Office hours: how the spectral width of a Cu–Ni model alloy responds to change

LECTURER: Take a model of a Cu–Ni wiring alloy: one d-like orbital per site and spin, Ni on a fraction x of the sites, Cu on the rest, occupied independently. The levels are ε_Ni and ε_Cu, and δ = ε_Ni − ε_Cu. Hopping is the same between all species and has no on-site part, so it gives a Bloch energy e_k whose average over the zone is zero and which lies between −w and w. I assume δ = 2.0 eV and w = 0.8 eV. The starting point is x = 0.5 and e_k = 0. The question: change one parameter, and say what happens to the width of the averaged Bloch spectral function A(k,E), sign first, size second.

STUDENT: Which width? And what has A(k,E) to do with a photocurrent?

LECTURER: Premises for the second part: non-interacting electrons, the sudden approximation, temperature zero, the whole band below the Fermi level, and a matrix element independent of energy and equal on both species. Then the photocurrent at fixed k is proportional to A(k,E), without instrumental or final-state broadening. For the first part we need two widths: the rms width σ, meaning the square root of the variance, and the full width at half maximum Γ of a single peak.

STUDENT: Start with σ. How can you know it without solving the alloy?

LECTURER: The nth moment of A(k,E) is the configuration average of ⟨k|Hⁿ|k⟩. For n = 0 that is 1. Write H = H₀ + V, where H₀ contains the hopping and the mean level ε̄ = xε_Ni + (1−x)ε_Cu, and V contains the site deviations v. These are (1−x)δ on Ni and −xδ on Cu, with mean zero. Since H₀|k⟩ = m|k⟩ with m = e_k + ε̄, the mean of A is m. Next, (H − m)|k⟩ = V|k⟩, so the variance is the average of v²:

σ² = x(1−x)δ².

STUDENT: No k and no hopping in it. Does the shape ignore them too?

LECTURER: No. The third central moment is the average of ⟨k|V(H₀ − m + V)V|k⟩. Different sites are uncorrelated, so the H₀ − m term contributes σ² times its site-diagonal element, ε̄ − m = −e_k. Hence

μ₃ = σ²q, with q = (1−2x)δ − e_k.

Two sharp lines can be fitted to these moments. If the upper line has weight p and the separation is D, then p(1−p)D² = σ² and (1−2p)D = q. The solution is D² = 4σ² + q² and p = (1 − q/D)/2.

STUDENT: Two lines is a strong picture. Is the spectrum really in two pieces?

LECTURER: At the starting point, yes. Let Hψ = Eψ in any configuration. Moving the hopping to one side, (E − ε_i)ψ_i equals the hopping acting on ψ, whose norm is at most w times that of ψ. So E lies within w of one of the two levels. When δ > 2w, an empty interval of at least δ − 2w remains, here 0.400 eV. That is the split-band regime.

CHANGE 1: COMPOSITION

LECTURER: Lower the Ni fraction from 0.5 to 0.2. Sign?

STUDENT: x(1−x) is largest at one half, so σ falls. So the two lines move together?

LECTURER: The first part is right. For the second, put e_k = 0 into the fit: q = (1−2x)δ gives D = δ and p = x. The separation stays, and the weights become unequal. That lowers the variance. The mean moves down, because the higher level is less often present.

Calculation: σ goes from 1.00 eV to 0.800 eV, a factor of 0.800. The mean falls by 0.600 eV.

CHANGE 2: MOMENTUM

LECTURER: Back to the starting point. Move along the zone until e_k = 0.4 eV.

STUDENT: The mean rises by e_k, and σ stays. I would still expect to see some difference in shape.

LECTURER: You would. At x = 1/2 the third central moment is −σ²e_k, which is now negative. The longer arm of the distribution points down, so in the fit the upper line is the heavier one.

Calculation: with q = −e_k, the separation of the fitted lines goes from 2.0 eV to 2.04 eV, and the weight of the upper line from 1/2 to 0.598. The rms width remains 1.00 eV.

CHANGE 3: HOPPING

LECTURER: Back to the start again. Scale all hopping down, so that w falls from 0.8 eV to 0.4 eV. The state stays at e_k = 0.

STUDENT: A narrower band must give a narrower spectrum.

LECTURER: Look at what enters σ². Hopping acts on |k⟩ by multiplying it with e_k, which shifts the mean and drops out of the variance. So σ does not respond. The bounds on the energies do: each level's interval shrinks, and the guaranteed gap grows.

Calculation: σ stays at 1.00 eV. The guaranteed gap grows from 0.400 eV to 1.20 eV, while the distance between the outer bounds, δ + 2w, falls from 3.60 eV to 2.80 eV.

CHANGE 4: LEVEL SEPARATION

STUDENT: There is a formula for the peak width, Γ = 2πx(1−x)δ²ρ(E), with ρ per site and spin. It contains the band through ρ. Why not use it from the beginning?

LECTURER: Test it at the start. For this part assume a semi-elliptic density of states of half-width w, centred on ε̄. Its central value is ρ = 2/(πw), or 0.796 per eV. The formula then gives 5.00 eV, more than the 3.60 eV between the outer bounds of the spectrum. A peak cannot be wider than the range that holds it.

STUDENT: So the formula is wrong?

LECTURER: It belongs to another limit. The coherent potential approximation (CPA) chooses a self-energy Σ(E) so that a site in the averaged medium scatters nothing on average:

x v_Ni/(1 − v_Ni F) + (1−x) v_Cu/(1 − v_Cu F) = 0.

Here v_Ni = ε_Ni − Σ, v_Cu = ε_Cu − Σ, and F is the site-diagonal Green function of the medium, with Im F = −πρ for energies approached from above the real axis. To second order in δ this gives Σ = ε̄ + x(1−x)δ²F. For e_k inside the band, where F is smooth, Σ varies across the peak at order δ⁴. To order δ² the peak is therefore a Lorentzian of full width 2|Im Σ|, which is your formula.

STUDENT: Then let me make the change. Reduce δ from 2.0 eV to 0.2 eV at the starting composition, with w back at 0.8 eV. σ is proportional to δ, so it falls in the same ratio. And the two pieces merge?

LECTURER: The guaranteed gap is gone, since δ is now smaller than 2w, and the weak-scattering peak takes over.

Calculation: σ falls to 0.100 eV, and Γ = 0.0500 eV.

STUDENT: How do I know that this δ is small enough?

LECTURER: At x = 1/2 and the band centre, the CPA condition can be solved without expansion. Measure energies from ε̄. By symmetry Σ = −is, and the semi-elliptic band gives F = −2i/(s + √(w² + s²)). The condition becomes s√(w² + s²) = δ²/2 + s². Squaring gives

2s = δ²/√(w² − δ²), for δ < w.

The weak-scattering value is δ²/w. Here 2s is 0.0516 eV against 0.0500 eV. As δ approaches w, 2s diverges, so the expansion cannot be carried to the starting point.

Compared with the CPA value 2s, the weak-scattering value δ²/w falls further and further short as δ grows. Both are plotted against δ at x = 1/2 and the band centre, with w held at 0.8 eV. At small δ the curves almost coincide, and towards δ = w the CPA curve turns steeply upwards while the other remains a parabola.

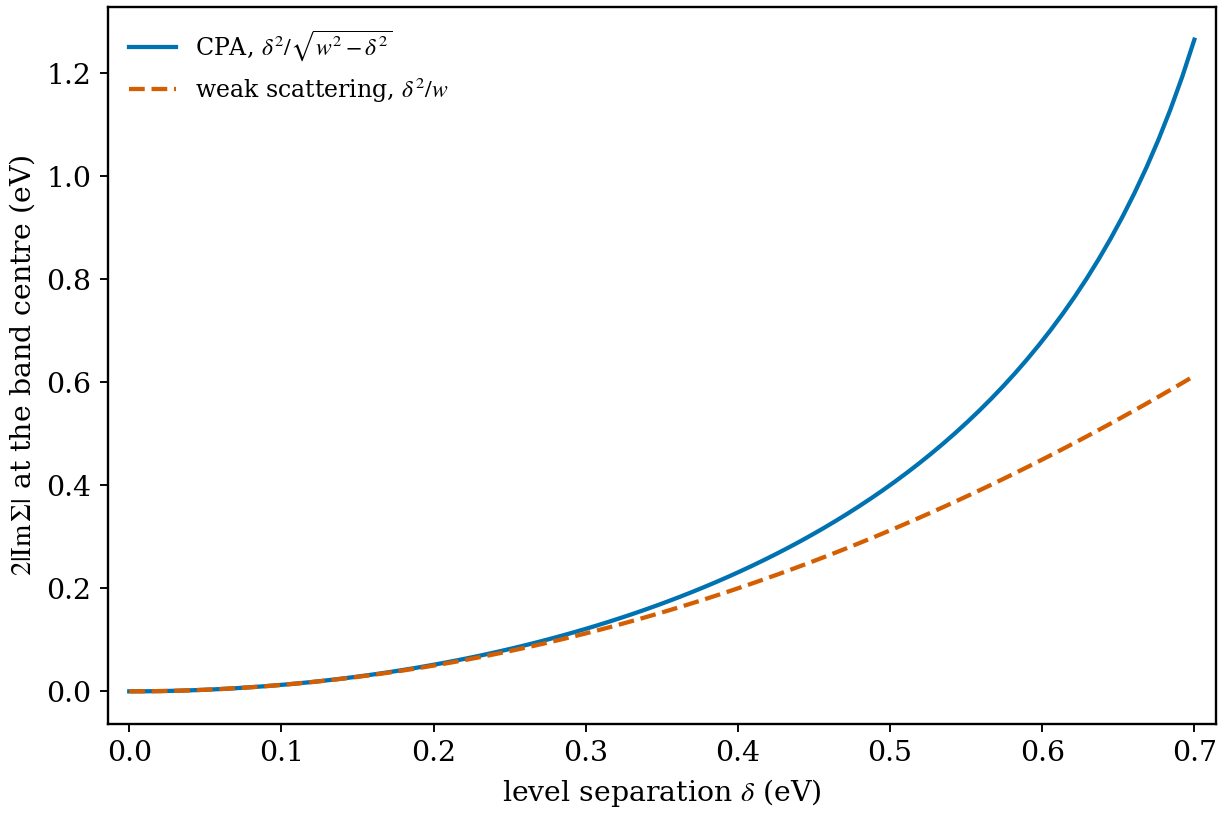

STUDENT: One thing is off. Your peak has Γ smaller than σ. For a Gaussian the full width is more than twice σ.

LECTURER: This peak is not a Gaussian. Away from its centre, A is about |Im Σ|/[π(E − m)²] = σ²ρ(E)/(E − m)². Multiply by (E − m)² and integrate: ρ has unit area, so the tails supply σ² to leading order. With the second-order self-energy, the part of the variance from energies within Γ/2 of the centre is 0.87 percent. The variance measures the tails, and Γ measures the core.

CHANGES 5 TO 7: FROM THE WEAK-SCATTERING POINT

LECTURER: Now you predict. Keep δ = 0.2 eV, x = 0.5, w = 0.8 eV and e_k = 0 as the new reference, and change one thing at a time.

STUDENT: Halve δ. σ is linear in δ and Γ is quadratic, so both fall, Γ faster.

LECTURER: Calculation: σ goes from 0.100 eV to 0.0500 eV, and Γ from 0.0500 eV to 0.0125 eV.

STUDENT: Double the hopping, so w is 1.6 eV. I was caught by this one before: σ stays. But ρ is stretched over twice the range at fixed area, so its central value halves. A state at the centre finds fewer states per unit energy to scatter into, and Γ falls.

LECTURER: Calculation: σ stays at 0.100 eV, and Γ falls to 0.0250 eV.

STUDENT: Last, lower the Ni fraction to 0.2. The band centre moves with ε̄, and e_k = 0 stays at that centre, so ρ is the same. Both widths fall. Γ follows x(1−x), and σ follows its square root.

LECTURER: Calculation: σ falls by a factor of 0.800 to 0.0800 eV, and Γ by a factor of 0.640 to 0.0320 eV.

STUDENT: Then the rule is to ask first which width is meant. σ responds to composition and level separation, in both regimes. Γ responds to these and to the density of states, and the formula for it requires weak scattering.

LECTURER: And momentum enters in two ways: it shifts the mean and changes the skewness in either regime, and at weak scattering it also selects the energy at which ρ is taken.